Dear colleague,

Your ammonia pigtail needs N_v = n (PV/RT)(1 − Y^(−1/n)) moles of nitrogen if n equal vacuum cycles are to dilute the ammonia by a factor Y, with P the pressure after each refill. This is less than a well-mixed sweep at the same P takes, and fewer, deeper cycles take less still. Below I derive this, compare it with pressure purging, and locate the crossovers.

PREMISES AND CONVENTIONS

The cylinder valve is closed, and the pigtail holds ammonia as an ideal gas. No ammonia is released from walls, liquid or side branches during the purge. All pressures are absolute. The volume V is fixed, and the gas is at temperature T whenever a pressure is read. The nitrogen is pure, and the gas is fully mixed before each removal step. If y is the ammonia mole fraction, then Y = y(start)/y(end) > 1. I write Λ = ln Y for the logarithmic dilution and x = Λ/n for its share per cycle.

The "rest pressure" P is the pressure at which a cycle starts and ends. In vacuum purging it is the upper pressure P_H; in pressure purging it is the lower pressure P_L.

THE THREE DEMANDS

Vacuum purging. Pumping from P_H to P_L leaves y unchanged and keeps a fraction P_L/P_H of the ammonia. Refilling to P_H restores the total amount of gas, so y falls by the factor P_L/P_H. After n cycles (P_H/P_L)^n = Y, hence P_L = P_H e^(−x). Each refill takes (P_H − P_L)V/RT, and the total is

N_v = n (P_H V/RT)(1 − e^(−x)).

Pressure purging. Filling from P_L to P_H dilutes y by P_L/P_H, and venting leaves y unchanged. Now P_H = P_L e^x, and the total is

N_p = n (P_L V/RT)(e^x − 1).

Sweep purging. At constant P and T, each mole fed displaces one mole of mixture. The ammonia balance is (PV/RT) dy = −y dN, which integrates to

N_s = (PV/RT) Λ.

DIMENSIONAL ANALYSIS

The dimensional quantities are N, P, V and RT. Their dimensions are built from amount, pressure and volume, because energy is pressure times volume. Four quantities and three independent dimensions leave one group, ν = N RT/(PV), which counts the nitrogen in fillings of the pigtail at rest pressure. It can depend on n and Y alone:

ν_v = n(1 − e^(−x)),  ν_p = n(e^x − 1),  ν_s = Λ.

Divided by Λ, these collapse onto one function, φ(x) = (e^x − 1)/x:

ν_p/Λ = φ(x),  ν_v/Λ = φ(−x),  ν_s/Λ = 1.

Since e^x > 1 + x and e^(−x) > 1 − x for x > 0, the order at equal rest pressure is ν_v < Λ < ν_p.

The comparison changes if both methods run between the same two pressures. They then use the same nitrogen, because P_L(e^x − 1) = P_H(1 − e^(−x)). With n = Λ/ln(P_H/P_L), the common amount is

N = (ΛV/RT) (P_H − P_L)/ln(P_H/P_L).

This is a sweep at the logarithmic mean of the two pressures. It lies above a sweep at P_L and below a sweep at P_H. "Above" and "below" the sweep therefore refer to each method's own rest pressure.

NUMBER OF CYCLES, AT FIXED Y AND P

Many cycles, x ≪ 1. Expanding the exponentials gives

ν_p = Λ + Λ²/(2n) + Λ³/(6n²) + …
ν_v = Λ − Λ²/(2n) + Λ³/(6n²) − …

Both tend to the sweep value, and their leading corrections are equal and opposite. Integrating e^(−t) ≥ 1 − t from 0 to x gives 1 − e^(−x) ≥ x − x²/2. The vacuum demand thus falls short of the sweep by at most the fraction x/2, and n ≥ Λ/(2η) keeps the shortfall within η.

Few cycles, x ≫ 1. Here ν_v = n − nY^(−1/n), which is nearly one filling per cycle, while ν_p = nY^(1/n) − n grows as a power of Y.

Between these regimes the change is monotonic. Treating n as continuous,

dν_v/dn = 1 − (1 + x)e^(−x) > 0,
dν_p/dn = e^x − 1 − x e^x < 0.

More cycles raise the vacuum demand and lower the pressure demand.

Crossovers. The two vacuum asymptotes, ν = n and ν = Λ, meet at n = Λ, that is at x = 1. There the vacuum demand is 0.632 of the sweep and the pressure demand is 1.72 times the sweep. For pressure purging the asymptotes ne^x and Λ do not meet, because e^x > x. I therefore define its crossover as the point where it needs twice the sweep amount: e^x = 1 + 2x, with the positive root x* = 1.256.

DILUTION FACTOR, AT FIXED n AND P

Weak dilution. With Y = 1 + ε and ε ≪ 1,

ν_s = ε − ε²/2 + …
ν_p = ε − (1 − 1/n)ε²/2 + …
ν_v = ε − (1 + 1/n)ε²/2 + …

All three agree to first order, and the method first matters at order ε²/n.

Strong dilution. The vacuum demand saturates at n fillings, the sweep grows as ln Y, and the pressure demand grows as nY^(1/n). The slopes dν/dΛ are e^(−x), 1 and e^x in that order. The crossovers are those found above, read the other way: Y = e^n for vacuum and Y = e^(n x*) for pressure purging.

VOLUME AND TEMPERATURE

At fixed P, n and Y, every demand is proportional to V/T. A relative temperature change θ multiplies it by 1/(1 + θ) = 1 − θ + θ² − …, and this power law has no crossover.

The volume does have one. Let a tube of length ℓ and inner diameter d be joined to a valve and fitting volume V₀ that mixes fully with it: V = V₀ + πd²ℓ/4. The two parts are equal at ℓ₀ = 4V₀/(πd²). For ℓ ≪ ℓ₀ the demand scales as V₀(1 + ℓ/ℓ₀), and shortening the tube saves little. For ℓ ≫ ℓ₀ it scales as (πd²ℓ/4)(1 + ℓ₀/ℓ). At fixed length the same crossover lies at d₀ = √(4V₀/(πℓ)).

REST PRESSURE AND THE PUMP FLOOR

At fixed n and Y the demand is linear in P. A pump that cannot go below a pressure p_b changes this, because P e^(−x) ≥ p_b requires

n ≥ Λ/ln(P/p_b).

Since ν_v rises with n, the smallest whole number that satisfies this condition uses the least nitrogen among equal-cycle recipes.

To see the scaling, set r = P/p_b, with 1 < r ≤ Y, and let every cycle reach the floor. Read as a continuous curve in r, which applies directly where Λ/ln r is a whole number, the demand is

N = (p_b VΛ/RT) (r − 1)/ln r.

For r = 1 + δ with δ ≪ 1 the last factor is 1 + δ/2 + …, and the demand is that of a sweep at p_b. For r ≫ 1 the factor is (r/ln r)(1 − 1/r), so raising P costs nitrogen less than proportionally. The factor equals 2 at r = e^(x*) = 3.51, which marks the crossover.

NUMBERS FOR THE PIGTAIL

Take T = 295 K, d = 4 mm, ℓ = 1 m and an assumed fitting volume V₀ = 3 cm³. Then V = 15.6 cm³. The length crossover is at ℓ₀ = 0.239 m and the diameter crossover at d₀ = 1.95 mm, so the tube dominates the volume.

The rest pressure is P = 200 kPa, and the pigtail starts at this pressure with pure ammonia. The target mole fraction is 1 × 10⁻⁶, so Λ = 13.8. One filling is PV/RT = 1.27 mmol, and a sweep at P needs 17.5 mmol.

With an assumed pump floor p_b = 10 kPa, the condition reads n ≥ 4.61, so five cycles are needed. A single cycle would have to reach 0.200 Pa, which is below the floor.

Here are three choices of n, all with the same rest pressure P. The pressure-purging entries are ideal-gas values for comparison.

n = 5 (x = 2.76)
  vacuum: down to 12.6 kPa, 5.95 mmol
  pressure: up to 3170 kPa, 94.2 mmol

n = 14 (x = 0.987)
  vacuum: down to 74.6 kPa, 11.1 mmol
  pressure: up to 537 kPa, 29.9 mmol

n = 140 (x = 0.0987)
  vacuum: down to 181 kPa, 16.7 mmol
  pressure: up to 221 kPa, 18.4 mmol

The crossovers in n lie at 13.8 for vacuum and 11.0 for pressure purging. At five cycles the crossovers in Y lie at 148 and 535, both below your Y. Your recipe is therefore in the few-cycle regime, where it uses 0.339 of the sweep amount. To come within a fraction η = 0.05 of the sweep, n ≥ 138 is sufficient.

The monotonic change from few to many cycles is plotted here for the pigtail at fixed P = 200 kPa, T = 295 K, V = 15.6 cm³ and Y = 10⁶, with n treated as continuous and the pump floor left aside. The vacuum demand rises towards the sweep value from below, while the pressure demand falls towards it from above. The line of one filling per cycle, which the vacuum demand follows at small n, meets the sweep at n = Λ = 13.8.

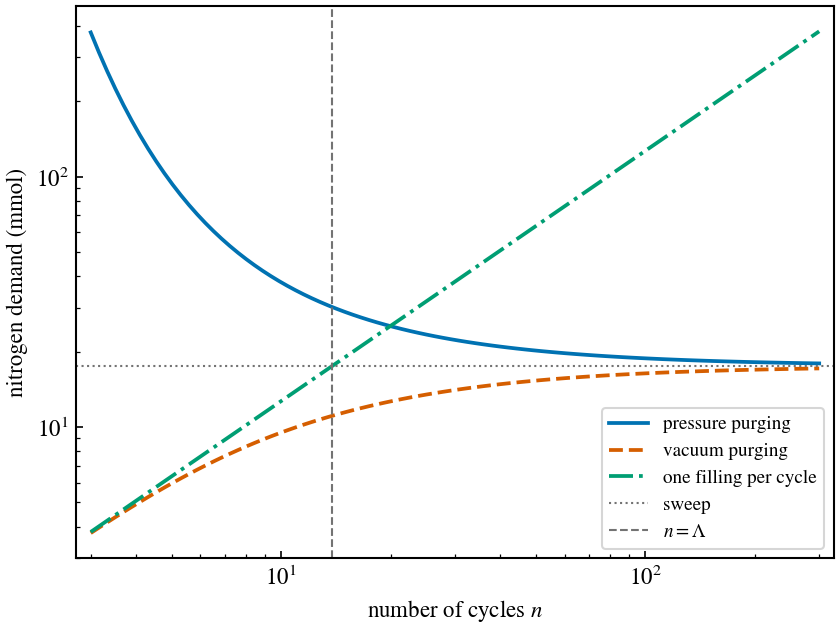

If pressure purging ran between the same two pressures as your five vacuum cycles, it would also use 5.95 mmol. Sweeps at the lower and upper pressure need 1.11 and 17.5 mmol, which bracket that value as derived.

Now tighten the target tenfold. Five cycles would have to reach 7.96 kPa, below the floor, so a sixth is needed. The vacuum demand rises by 1.15 mmol to 7.10 mmol. The sweep demand rises by N₀ ln 10 = 2.92 mmol, where N₀ = PV/RT is one filling.

UNEQUAL CYCLES

Let two vacuum cycles have logarithmic dilutions x + u and x − u, with 0 < u < x. The total dilution is unchanged, and the pair needs 2 − 2e^(−x) cosh u fillings. That is 2e^(−x)(cosh u − 1) fewer than two equal cycles, or e^(−x)u² to leading order. For pressure purging the same mismatch costs 2e^x(cosh u − 1) extra fillings.

In your five-cycle recipe the floor limits u to ln(P/p_b) − x = 0.233. One such pair then saves 0.00435 mmol, less than one percent of the five-cycle demand. For nitrogen use, the number of cycles deserves your attention before their exact equality does.